# Equivalent ageing time across a temperature step

A line cell is a narrow strip of phase-change material between two electrodes, with an amorphous section that holds the high-resistance state. Drift is the rise of its resistance as that section relaxes. The problems below show how to carry the age of a cell from one temperature to another. They end with an AgInSbTe line cell under daily temperature cycles.

**Conventions.** $T$ is absolute temperature, $k$ is Boltzmann's constant and $\ln$ is the natural logarithm. Time starts when the amorphous section has been formed. Temperature steps are instantaneous, and no crystallisation takes place. All relaxation events share one attempt time $\tau_0$, independent of barrier and temperature, and all times of ageing exceed $\tau_0$.

**Model values.** The cell cycles between $T_C=$ 290 K and $T_H=$ 330 K. The model assumes $\tau_0=$ 10⁻¹³ s and a square temperature profile: each day of 86400 s has a cold half followed by a hot half, each of length $h$. The numerical results belong to this model cell.

## Problem 1: Where is the relaxation front?

Independent relaxation events have barriers $E$ and rates $\tau_0^{-1}e^{-E/kT}$. Find the energy that separates relaxed from unrelaxed events after a time $t$ at constant $T$, and the width of the transition.

**Solution.** The fraction of events with barrier $E$ that has not yet relaxed is

$$P(E,t)=e^{-\theta},\qquad \theta(E,t)=\frac{t}{\tau_0}\,e^{-E/kT}.$$

Define the front $E_f$ by $\theta=1$. Taking the logarithm gives

$$E_f(t)=kT\ln\frac{t}{\tau_0}.$$

Well below the front $\theta\gg1$ and the events have relaxed; well above it $\theta\ll1$ and they have not.

For the width, take the barriers at which $P=1/10$ and $P=9/10$. They have $\theta=\ln 10$ and $\theta=\ln(10/9)$. Since $E=E_f-kT\ln\theta$, their separation is

$$\Delta E=kT\ln\frac{\ln 10}{\ln(10/9)}.$$

This width does not depend on time, so the transition moves up in energy without changing shape.

After the first cold half of the cycle, the front stands at 1.015 eV and the transition is 0.0771 eV wide.

## Problem 2: Which time at another temperature gives the same front?

A cell has aged for $t_1$ at $T_1$. Find the time $t_2$ at $T_2$ that brings a fresh cell to the same front. Express the ratio $t_1/t_2$ as an acceleration factor, and find how $t_2$ responds to an error in $\tau_0$.

**Solution.** Equal fronts require

$$kT_1\ln\frac{t_1}{\tau_0}=kT_2\ln\frac{t_2}{\tau_0}.$$

Divide by $kT_2$ and exponentiate:

$$\boxed{\,t_2=\tau_0\left(\frac{t_1}{\tau_0}\right)^{T_1/T_2}\,}$$

Because $t_1>\tau_0$, a step to higher temperature gives $t_2<t_1$, and a step to lower temperature gives $t_2>t_1$.

Let $E_1=kT_1\ln(t_1/\tau_0)$ be the common front. Then $\ln(t_1/\tau_0)=E_1/kT_1$ and $\ln(t_2/\tau_0)=E_1/kT_2$. Subtraction gives

$$\frac{t_1}{t_2}=\exp\!\left[\frac{E_1}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

This is an Arrhenius factor whose activation energy is the front itself. Since $E_1$ grows with $t_1$, the acceleration factor for a given heating step grows with the age of the cell.

For the attempt time, write $\ln t_2=(1-T_1/T_2)\ln\tau_0+(T_1/T_2)\ln t_1$. Hence

$$\frac{\partial\ln t_2}{\partial\ln\tau_0}=1-\frac{T_1}{T_2}.$$

For the first cold half, $t_1=h$, $T_1=T_C$ and $T_2=T_H$. The equivalent time at 330 K is $t_2=$ 315 s, and the acceleration factor is 137. A tenfold larger $\tau_0$ would multiply this $t_2$ by 1.32.

## Problem 3: How does the front move after the step?

Now add a premise: the front energy is the whole state of the cell. Its speed depends on the present $E_f$ and the present $T$, and on nothing else in the history. Find the front at a time $t$ after the step from $T_1$ to $T_2$.

**Solution.** The speed law must reproduce Problem 1 at constant temperature. There $dE_f/dt=kT/t$, and $t=\tau_0e^{E_f/kT}$. Eliminating $t$ gives

$$\frac{dE_f}{dt}=\frac{kT}{\tau_0}\,e^{-E_f/kT}.$$

At the step, $E_f$ is continuous and equals $E_1$. Separate variables at $T_2$:

$$t=\frac{\tau_0}{kT_2}\int_{E_1}^{E_f}e^{E/kT_2}\,dE=\tau_0\left(e^{E_f/kT_2}-e^{E_1/kT_2}\right).$$

By Problem 2, $\tau_0e^{E_1/kT_2}=t_2$. Therefore

$$\boxed{\,E_f(t)=kT_2\ln\frac{t_2+t}{\tau_0}\,}$$

The front moves as if the cell had spent its whole life at $T_2$ and that life had begun $t_2$ before the step. The rule can be repeated at every later step: convert the age to the new temperature, then add the time spent there.

At the end of the first hot half, the age at 330 K is $t_2+h=$ 43515 s and the front stands at 1.155 eV.

## Problem 4: What changes if the barriers relax independently?

In Problem 1 the events were independent. Their unrelaxed fraction depends on the full temperature history, while Problem 3 kept one number. Bound the difference in front position after a step.

**Solution.** For independent events the exponents of the two stages add:

$$\theta(E)=\frac{t_1}{\tau_0}e^{-E/kT_1}+\frac{t}{\tau_0}e^{-E/kT_2}.$$

Write the front, again defined by $\theta=1$, as $E=E_1+kT_2\,y$. With $r=T_2/T_1$ and $s=t/t_2$ the condition becomes

$$e^{-ry}+s\,e^{-y}=1.$$

For $y<0$ the first term alone would exceed 1, so $y\ge0$.

*Heating, $r>1$.* Here $e^{-ry}\le e^{-y}$. Replacing the first term by $e^{-y}$ gives $1\le(1+s)e^{-y}$. Replacing the exponential in the second term by $e^{-ry}$ gives $1\ge(1+s)e^{-ry}$. Together,

$$\frac{\ln(1+s)}{r}\le y\le\ln(1+s).$$

*Cooling, $r<1$.* Both inequalities reverse.

Multiply by $kT_2$. For either direction, the advance of the front after the step lies between $kT_1\ln(1+t/t_2)$ and $kT_2\ln(1+t/t_2)$. The rule of Problem 3 is the second of these limits.

Heating allows another bound. Since $s\,e^{-y}\le1$, also $y\ge\ln s$, so the two descriptions differ by at most

$$kT_2\left[\ln(1+s)-\ln s\right]=kT_2\ln\left(1+\frac{t_2}{t}\right).$$

This difference vanishes as $t/t_2\to\infty$.

For the first heating step, take $t=t_2$. The independent barriers have then advanced by 18.5 meV, and the rule of Problem 3 gives 19.7 meV. At the end of the hot half, the two fronts differ by 0.10 meV, below the bound of 0.21 meV.

## Problem 5: What does the resistance show?

For readings at $T_2$, assume that the logarithm of the resistance rises linearly with the front:

$$\ln R=\ln R_*+\frac{E_f}{E_s},$$

where $R_*$ and $E_s$ are constants at this reading temperature. Find the drift after the step, and the slope seen when the data are plotted against different clocks.

**Solution.** Let $R_s$ be the resistance at $T_2$ just after the step, when $E_f=E_1=kT_2\ln(t_2/\tau_0)$. Subtract this initial value and use Problem 3:

$$R(t)=R_s\left(1+\frac{t}{t_2}\right)^{\nu},\qquad \nu=\frac{kT_2}{E_s}.$$

Three clocks give three slopes:

- **Equivalent age, $t_2+t$.** The slope $d\ln R/d\ln(t_2+t)$ equals $\nu$ at all times after the step.
- **Time since the step, $t$.** The slope is
$$\frac{d\ln R}{d\ln t}=\nu\,\frac{t}{t_2+t}.$$
It starts at zero and reaches $\nu/2$ at $t=t_2$, so the half-slope point reads out the equivalent age.
- **Time since programming, $t_1+t$.** The slope is
$$\frac{d\ln R}{d\ln(t_1+t)}=\nu\,\frac{t_1+t}{t_2+t}.$$
Just after the step it equals $\nu t_1/t_2$. It is too large after heating and too small after cooling.

For readings at 330 K, an assumed $E_s=$ 0.5 eV gives $\nu=$ 0.0569. During the first hot half, the resistance of the model cell grows by a factor of 1.32. On the clock that starts at programming, the initial slope after heating would be 137 times $\nu$.

The slope on the clock that starts at programming falls towards $\nu$ from above, while the slope on the clock that starts at the step rises towards it from below. Both are plotted in units of $\nu$ for the model cell after its first cold half, $t_1=$ 43200 s at 290 K, when it is then kept at 330 K. Only the equivalent age $t_2+t$ gives the constant slope $\nu$ from the start.

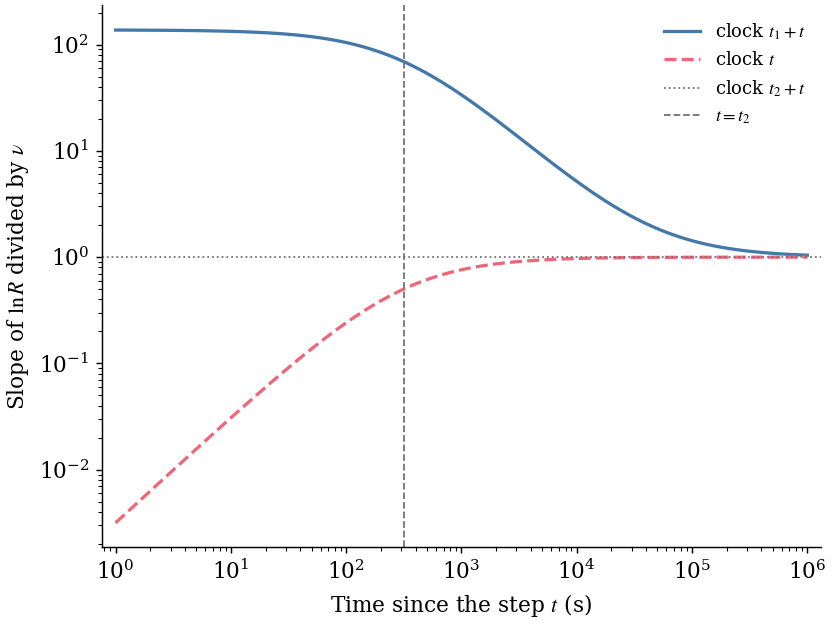

## Problem 6: The AgInSbTe line cell under daily cycles

The model line cell is programmed at the start of a cold half. Follow its age through two days. Then bound its age after 365 days, and compare the result with ageing at the mean temperature.

**Solution.** At each step, convert the age with Problem 2; within each half, add $h$ as in Problem 3. Each row below states one front and its two equivalent ages.

| Moment | Front (eV) | Age at 290 K (days) | Age at 330 K (hours) |
|---|---|---|---|
| End of first cold half | 1.0148 | 0.5000 | 0.08741 |
| End of first hot half | 1.1550 | 136.5 | 12.09 |
| End of second cold half | 1.1551 | 137.0 | 12.13 |
| End of second hot half | 1.1746 | 299.6 | 24.13 |

After the first hot half, the cell enters the cold with an equivalent age of 136.5 days. The next cold half adds half a day to it, a fraction of 0.0037. The front therefore advances little: by 0.091 meV, against 19.6 meV in the hot half that follows.

**Bound for many days.** Let $U_n$ be the age at $T_H$ after $n$ full days, and let $p=T_C/T_H<1$. A cold half starts from the cold age $c=\tau_0(U_n/\tau_0)^{1/p}$. It adds to the hot age the amount

$$\delta_n=\tau_0\left(\frac{c+h}{\tau_0}\right)^p-\tau_0\left(\frac{c}{\tau_0}\right)^p.$$

The function $\tau_0(c/\tau_0)^p$ is concave in $c$, so its increase is at most $h$ times its slope at $c$:

$$0<\delta_n\le p\,h\left(\frac{c}{\tau_0}\right)^{p-1}=p\,h\left(\frac{\tau_0}{U_n}\right)^{1/p-1}.$$

Since $U_n>h$, every $\delta_n$ is smaller than

$$g=p\,h\left(\frac{\tau_0}{h}\right)^{1/p-1}.$$

The first day gives $U_1=t_2+h$, with $t_2$ from Problem 2. Each later day adds $\delta_n+h$. For $N>1$ days, summation yields

$$N h<U_N<N h+t_2+(N-1)g.$$

Here $g=$ 140 s. For $N=$ 365, the upper limit exceeds the lower one by 0.326 percent. Within this margin, the age at 330 K is the accumulated time in the hot halves.

**Independent barriers.** The front can also be found without the premise of Problem 3. The exponents of all halves add, so the front after $N$ days solves

$$\frac{N h}{\tau_0}\left(e^{-E/kT_C}+e^{-E/kT_H}\right)=1.$$

The numerical root corresponds to an age at 330 K of 1.5794 × 10⁷ s. It lies between the limits of 1.5768 × 10⁷ s and 1.5819 × 10⁷ s found above.

**Resistance.** Compare two readings at 330 K, one at the end of the first day and one at the end of day 365. Their ratio is $(U_N/U_1)^\nu$. The limits on $U_N$ place it between 1.3981 and 1.3984.

**Mean temperature.** Suppose the same 365 days are instead spent at the constant mean temperature of 310 K. Problem 2 converts them to an age of 1.80 × 10⁶ s at 330 K. The cycled cell is older by a factor of at least 8.74. Replacing the cycle by its mean temperature thus underestimates the age of the model cell, while counting the hot halves gives it within the derived margin.